\section*{Threshold condition for the Lennard-Jones $(2n-2,n)$ potentials}

\subsection*{Statement}

Two particles of reduced mass $\mu$ obey the nonrelativistic Schr\"odinger equation with the central potential $V(r)$ given by
\begin{equation}\label{pot}
V(r)=\frac{\hbar^2}{2\mu}\left(\frac{a^2}{r^{2n-2}}-\frac{b}{r^{n}}\right),\qquad n>2,\quad a>0,\quad b>0 .
\end{equation}
Energies are measured from the dissociation limit $V(\infty)=0$. Write $s=n-2$. Both $a$ and $b$ have the dimension of a length to the power $s$, so the strength $g=b/a$ is a pure number. The function $u(r)$ is $r$ times the radial factor of the wave function and vanishes at $r=0$. At $E=0$ it satisfies
\begin{equation}\label{rad}
u''=\left[\frac{l(l+1)}{r^2}+\frac{a^2}{r^{2n-2}}-\frac{b}{r^n}\right]u .
\end{equation}
A level $(v,l)$ has the angular momentum quantum number $l$ and $v$ nodes in $0<r<\infty$. It is \emph{bound} if $E<0$. It is \emph{at threshold} if $E=0$ and $u$ behaves as $r^{-l}$ at large $r$; such a function is normalisable for $l\ge1$ and tends to a constant for $l=0$.

\paragraph{1. Threshold condition.} The level $(v,l)$ is at threshold if and only if $g=g_{vl}$, where
\begin{equation}\label{thr}
g_{vl}=(n-2)(2v+1)+2l+1,\qquad v=0,1,2,\dots
\end{equation}

\paragraph{2. Number of levels.} The level $(v,l)$ is bound if and only if $g>g_{vl}$. The number of bound levels with given $l$, without the factor $2l+1$ for orientation, is
\begin{equation}\label{count}
N_l=\max\bigl(0,\lceil\nu_l\rceil\bigr),\qquad
\nu_l=\frac{g}{2(n-2)}-\frac12-\frac{2l+1}{2(n-2)} ,
\end{equation}
where $\lceil\nu\rceil$ is the smallest integer not below $\nu$. A level at threshold is not counted.

\paragraph{3. The $(6,4)$ potential.} For $n=4$ the thresholds are $g_{vl}=4v+2l+3$, so levels with equal $2v+l$ reach threshold together. If $g>3$ and $K$ is the largest integer below $(g-3)/2$, the number of bound pairs $(v,l)$ is
\begin{equation}\label{total}
N_{\mathrm{tot}}=\left\lfloor (K+2)^2/4\right\rfloor ,
\end{equation}
where $\lfloor\cdot\rfloor$ is the integer part. The scattering length $A$, defined by $u\propto r-A$ at large $r$ for $l=0$ and $E=0$, is $A=\rho F(g)$, with the length $\rho=\sqrt a$ and
\begin{equation}\label{scat}
F(g)=2\,\frac{\Gamma\bigl(\frac{3-g}{4}\bigr)}{\Gamma\bigl(\frac{1-g}{4}\bigr)}
=2\,\frac{\Gamma\bigl(\frac{g+3}{4}\bigr)}{\Gamma\bigl(\frac{g+1}{4}\bigr)}\,\cot\frac{\pi(g-3)}{4}.
\end{equation}
The poles of $F$ are the thresholds $g_{v0}$.

\subsection*{Inverse problem: a $(6,4)$ model of $\mathrm{Li}^+$ and $\mathrm{H}_2$}

The model treats $\mathrm{H}_2$ as a structureless particle of mass 2.016 amu. Its isotropic interaction with $\mathrm{Li}^+$ is taken to be
\begin{equation}\label{model}
V(r)=\frac{C_6}{r^6}-\frac{C_4}{r^4},\qquad
C_6=\frac{\hbar^2a^2}{2\mu},\qquad C_4=\frac{\hbar^2b}{2\mu},
\end{equation}
with the same positive $C_6$ and $C_4$ for both lithium isotopes. The following values are made for the exercise and rounded as data are.

\begin{center}
\begin{tabular}{clccc}
\hline
pair & ion & ion mass (amu) & $N_0$ & $A$ (nm)\\
\hline
1 & ${}^{7}\mathrm{Li}^{+}$ & 7.015 & 10 & $17.8\pm 0.3$\\
2 & ${}^{6}\mathrm{Li}^{+}$ & 6.015 & 9 & $-30.9\pm 0.6$\\
\hline
\end{tabular}
\end{center}

The errors of the scattering lengths $A_1$ and $A_2$ are independent standard deviations $\sigma_1$ and $\sigma_2$. The masses and the counts are taken as free of error. Sought are $C_4$, $C_6$, the position $r_e$ and depth $D$ of the well, their errors, and the number of bound levels of each pair.

\paragraph{Solution.} Let $g$ and $\rho$ refer to pair 1. The reduced masses are $\mu_1=1.5660$ amu and $\mu_2=1.5099$ amu, and $\kappa=\sqrt{\mu_2/\mu_1}=0.98194$. The counts confine $g$ to the window
\begin{equation}\label{window}
g_*<g<g_*/\kappa,\qquad g_*=39,\qquad g_*/\kappa=39.717.
\end{equation}
In this window the equations
\begin{equation}\label{inv}
\sqrt\kappa\,\frac{F(\kappa g)}{F(g)}=\frac{A_2}{A_1},\qquad \rho=\frac{A_1}{F(g)}
\end{equation}
have one solution. The parameters of the potential follow from
\begin{equation}\label{par}
C_4=\frac{\hbar^2g\rho^2}{2\mu_1},\qquad
C_6=\frac{\hbar^2\rho^4}{2\mu_1},\qquad
r_e=\rho\sqrt{\frac{3}{2g}},\qquad
D=\frac{2\hbar^2g^3}{27\mu_1\rho^2}.
\end{equation}
Each is proportional to a product $\rho^pg^q$. The table gives the exponents, the inferred values of the model and their standard deviations to first order in the errors of the data.

\begin{center}
\begin{tabular}{lcccc}
\hline
quantity & $p$ & $q$ & value & relative error (\%)\\
\hline
$g$ & $0$ & $1$ & $39.4502\pm 0.0041$ & 0.010\\
$\rho$ (nm) & $1$ & $0$ & $1.046\pm 0.013$ & 1.3\\
$C_4$ (eV\,\AA$^4$) & $2$ & $1$ & $5.76\pm 0.15$ & 2.6\\
$C_6$ (eV\,\AA$^6$) & $4$ & $0$ & $16.0\pm 0.8$ & 5.1\\
$r_e$ (\AA) & $1$ & $-1/2$ & $2.039\pm 0.026$ & 1.3\\
$D$ (meV) & $-2$ & $3$ & $111.0\pm 2.8$ & 2.6\\
\hline
\end{tabular}
\end{center}

Pair 1 has $K=18$ and 100 bound levels; pair 2 has $K=17$ and 90. The difference consists of the 10 levels with $2v+l=18$, which share the threshold $g_*$.

\subsection*{Proof of the threshold condition}

Introduce
\begin{equation}\label{sub}
x=\frac{2a}{s\,r^{s}},\qquad u=\phi(r)\,w(x),\qquad \phi=r^{-l}e^{-x/2}.
\end{equation}
The logarithmic derivative of $\phi$ is $\phi'/\phi=-l/r+a/r^{s+1}$, and hence
\begin{equation}
\frac{\phi''}{\phi}=\frac{l(l+1)}{r^2}+\frac{a^2}{r^{2n-2}}-\frac{a(s+2l+1)}{r^{n}} .
\end{equation}
The centrifugal and repulsive terms therefore cancel from \eqref{rad}, which becomes
\begin{equation}
\frac{d^2w}{dr^2}+2\frac{\phi'}{\phi}\frac{dw}{dr}+\frac{a\,(g-s-2l-1)}{r^n}\,w=0 .
\end{equation}
Insert $dx/dr=-sx/r$, $d^2x/dr^2=s(s+1)x/r^2$ and $a/r^s=sx/2$, and divide by $s^2x/r^2$. The result is Kummer's confluent hypergeometric equation,
\begin{equation}\label{kummer}
x\frac{d^2w}{dx^2}+(\gamma-x)\frac{dw}{dx}-\alpha w=0,\qquad
\gamma=1+\frac{2l+1}{s},\qquad \alpha=\frac{\gamma-g/s}{2}=-\nu_l .
\end{equation}

The origin $r\to0$ corresponds to $x\to\infty$. There Tricomi's solution $U(\alpha,\gamma,x)$ behaves as $x^{-\alpha}$, while any solution independent of it grows as $e^x$ times a power and makes $u$ diverge. The solution that vanishes at the origin is thus $u=\phi\,U(\alpha,\gamma,x)$.

Large $r$ corresponds to $x\to0$. Since $\gamma>1$, the product $x^{\gamma-1}U$ tends to $\Gamma(\gamma-1)/\Gamma(\alpha)$. With $s(\gamma-1)=2l+1$ this gives
\begin{equation}\label{asym}
\lim_{r\to\infty}\frac{u}{r^{l+1}}=\frac{\Gamma(\gamma-1)}{\Gamma(\alpha)}\left(\frac{s}{2a}\right)^{\gamma-1}.
\end{equation}
A level at threshold requires this limit to vanish. The zeros of $1/\Gamma(\alpha)$ are $\alpha=-v$ with $v=0,1,2,\dots$, and solving for $g$ gives \eqref{thr}. Conversely, at $\alpha=-v$ the function $U$ is a multiple of the Laguerre polynomial $L_v^{(\gamma-1)}$, and the solution is
\begin{equation}\label{lag}
u_v=r^{-l}e^{-x/2}L_v^{(\gamma-1)}(x).
\end{equation}
The polynomial has $v$ simple positive zeros and is nonzero at $x=0$. Hence $u_v$ has $v$ nodes and behaves as $r^{-l}$ at large $r$, which proves statement 1.

\subsection*{Proof of the count}

The potential is continuous for $r>0$, bounded below, and tends to zero at infinity. By Sturm's oscillation theorem, $N_l$ then equals the number of nodes of the zero-energy solution that vanishes at the origin. Equation \eqref{lag} gives $N_l=v$ at $g=g_{vl}$. Raising $g$ at fixed $a$ lowers $V$ at every $r$, so by the min--max principle $N_l$ does not decrease with $g$. In particular $N_l=0$ for $g\le g_{0l}$.

It remains to show that $N_l\ge v+1$ as soon as $g>g_{vl}$. Let $u$ be the solution for such a $g$ at the same $a$. By \eqref{rad} the Wronskian $W=u'u_v-uu_v'$ obeys
\begin{equation}\label{wr}
W'=-\frac{a\,(g-g_{vl})}{r^n}\,u\,u_v .
\end{equation}
The nodes of $u_v$ divide the half-line into $v+1$ intervals. Suppose that $u$ has no node inside one of them, and choose the signs so that $u$ and $u_v$ are positive there. Then $W$ decreases strictly across the interval.

At the left end $W\le0$: either that end is the origin, where $W$ vanishes with $e^{-x}$, or it is a node with $u_v'>0$. At the right end $W\ge0$: either that end is a node with $u_v'<0$, or it is infinity. In the latter case $u/r^{l+1}\to c\ge0$ and $r^lu_v\to c'>0$, so that $W\to(2l+1)cc'\ge0$. These signs contradict the decrease of $W$, and $u$ has a node in each of the $v+1$ intervals.

Together with $N_l=v+1$ at $g=g_{v+1,l}$, this shows that $N_l=v+1$ throughout $g_{vl}<g\le g_{v+1,l}$. Thus $N_l$ is the number of integers $v\ge0$ with $v<\nu_l$, which is \eqref{count}.

\subsection*{Proof of the results for $n=4$}

The bound levels are those with $2v+l\le K$, so $N_l=\lfloor(K-l)/2\rfloor+1$ for $0\le l\le K$. Summing from $l=K$ downwards gives the $K+1$ terms $1+1+2+2+\cdots$, whose total is \eqref{total}.

For $l=0$ one has $x=\rho^2/r^2$, $\gamma=3/2$ and $\alpha=(3-g)/4$. In terms of Kummer's series $M=1+O(x)$, the connection formula for $U$ reads
\begin{equation}
U\bigl(\alpha,\tfrac32,x\bigr)=\frac{\sqrt\pi}{\Gamma(\alpha)\sqrt x}\,M\bigl(\alpha-\tfrac12,\tfrac12,x\bigr)
-\frac{2\sqrt\pi}{\Gamma(\alpha-\frac12)}\,M\bigl(\alpha,\tfrac32,x\bigr).
\end{equation}
Away from the thresholds $g_{v0}$ it follows that
\begin{equation}
u=\frac{\sqrt\pi}{\rho\,\Gamma(\alpha)}\left[r-2\rho\,\frac{\Gamma(\alpha)}{\Gamma(\alpha-\frac12)}\right]+O(1/r).
\end{equation}
This is the first form of \eqref{scat}. The reflection formula $\Gamma(z)\Gamma(1-z)=\pi/\sin\pi z$, applied to both gamma functions, gives the second.

\subsection*{Proof of the inversion}

At fixed $C_6$ and $C_4$, equation \eqref{model} gives $a\propto\sqrt\mu$ and $b\propto\mu$. Pair 2 therefore has the strength $\kappa g$ and the length $\sqrt\kappa\,\rho$, and
\begin{equation}\label{fwd}
A_1=\rho F(g),\qquad A_2=\sqrt\kappa\,\rho F(\kappa g).
\end{equation}
These relations are equivalent to \eqref{inv}. According to the counts, the level with $v=9$ and $l=0$ is bound in pair 1 and is not bound in pair 2. Its threshold is $g_*=4v+3$, so $\kappa g\le g_*<g$. Equality is excluded because $A_2$ is finite, and \eqref{window} follows.

Throughout this window $0<g-g_*<2$ and $-2<\kappa g-g_*<0$. The cotangent in \eqref{scat} then makes $F(g)$ positive and $F(\kappa g)$ negative, in agreement with the signs of the data. The logarithmic derivative of $F$ is
\begin{equation}\label{lam}
\Lambda(g)=\frac{F'(g)}{F(g)}=\frac14\left[\psi\Bigl(\frac{g+3}{4}\Bigr)-\psi\Bigl(\frac{g+1}{4}\Bigr)\right]-\frac{\pi}{2\cos(\pi g/2)},
\end{equation}
where $\psi=\Gamma'/\Gamma$. For positive argument $\psi$ increases and obeys $\psi(z+1)-\psi(z)=1/z$, so the first term lies between $0$ and $1/(g+1)$. The second term has a magnitude of at least $\pi/2$ and decides the sign. Since $\cos(\pi g/2)=\sin[\pi(g-g_*)/2]$,
\begin{equation}\label{signs}
\Lambda_1\equiv\Lambda(g)<0,\qquad \Lambda_2\equiv\kappa\Lambda(\kappa g)>0,\qquad \Delta\equiv\Lambda_2-\Lambda_1>0 .
\end{equation}
The quantity $\Delta$ is the derivative of $\ln|F(\kappa g)/F(g)|$. The magnitude of this ratio thus rises monotonically, from zero at the pole $g=g_*$ to infinity at the pole $\kappa g=g_*$. Each negative value of $A_2/A_1$ is taken once, and $A_1>0$ makes $\rho$ positive.

The first two formulas of \eqref{par} follow from $a=\rho^2$ and $b=g\rho^2$. The condition $V'(r_e)=0$ gives $r_e^2=3C_6/(2C_4)$ and $D=-V(r_e)=C_4/(3r_e^4)$, which are the other two.

\subsection*{Propagation of errors}

Let $\varepsilon_i=\delta A_i/A_i$ be the relative errors of the data. To first order, the logarithms of \eqref{fwd} give $\varepsilon_i=\delta\rho/\rho+\Lambda_i\,\delta g$ for $i=1,2$. The solution of these two equations is
\begin{equation}\label{lin}
\delta g=\frac{\varepsilon_2-\varepsilon_1}{\Delta},\qquad
\frac{\delta\rho}{\rho}=w_1\varepsilon_1+w_2\varepsilon_2,\qquad
w_1=\frac{\Lambda_2}{\Delta},\quad w_2=-\frac{\Lambda_1}{\Delta}.
\end{equation}
By \eqref{signs} the weights are positive and sum to one, so the relative error of $\rho$ is a weighted mean of those of the data. A common error of scale, $\varepsilon_1=\varepsilon_2$, passes wholly into $\rho$ and leaves $g$ unchanged.

For a quantity $Q\propto\rho^pg^q$ one has $\delta Q/Q=p\,\delta\rho/\rho+q\,\delta g/g$. Independent errors add in quadrature, and so
\begin{equation}\label{var}
\left(\frac{\sigma_Q}{Q}\right)^2=\left(pw_1-\frac{q}{g\Delta}\right)^2\left(\frac{\sigma_1}{A_1}\right)^2
+\left(pw_2+\frac{q}{g\Delta}\right)^2\left(\frac{\sigma_2}{A_2}\right)^2 .
\end{equation}
At the solution $\Lambda_1=-2.41$, $\Lambda_2=3.87$, $\Delta=6.27$, $w_1=0.617$ and $w_2=0.383$. The data have the relative errors 1.7\,\% and 1.9\,\%. With these values \eqref{var} yields the errors in the table.

The errors of $D$ and $r_e$ are correlated, because $\rho$ cancels from the product
\begin{equation}
Dr_e^2=\frac{\hbar^2g^2}{9\mu_1}.
\end{equation}
Its relative error is $2\sigma_g/g=0.021$\,\%, less than a fiftieth of that of $D$. The same relative error holds for the reduced mass $\mu_*$ at which the levels with $2v+l=18$ are at threshold. From $g\propto\sqrt\mu$,
\begin{equation}
\mu_*=\mu_1\left(\frac{g_*}{g}\right)^2=(1.53043\pm 0.00032)\ \text{amu}.
\end{equation}

An error in the counts selects a different window. If both counts were larger by one, $g_*$ would be 43. The inequalities $0<g-g_*<2$ and $-2<\kappa g-g_*<0$ hold in that window too, so \eqref{inv} again has one solution and reproduces both scattering lengths. It has $g=43.495$, $C_4=7.10$ eV\,\AA$^4$ and $D=133.0$ meV. These values of $C_4$ and $D$ each differ from the tabulated ones by more than five standard deviations. The two scattering lengths therefore determine the potential once the counts, through \eqref{thr}, have fixed the window.

The plot below shows the ratio $|A_2/A_1|=\sqrt\kappa\,|F(\kappa g)/F(g)|$ on a logarithmic scale against $g-g_*$, at fixed $\kappa=0.98194$, for the windows with $g_*=39$ and $g_*=43$. Each curve rises monotonically and crosses the value 1.74 of the data once, at $g-g_*=0.450$ for the given counts and at $g-g_*=0.495$ for the larger ones. The ratio thus fixes $g$ within a window but does not choose between the windows.

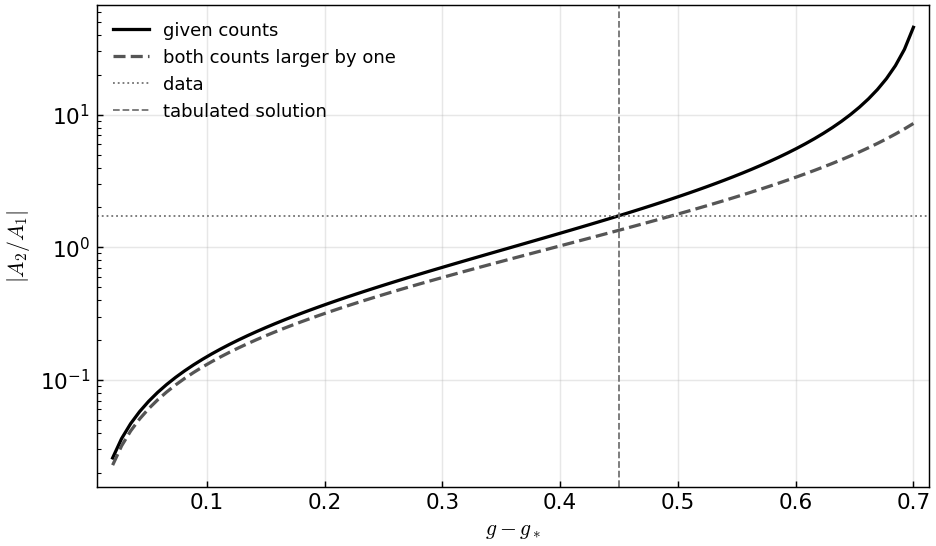

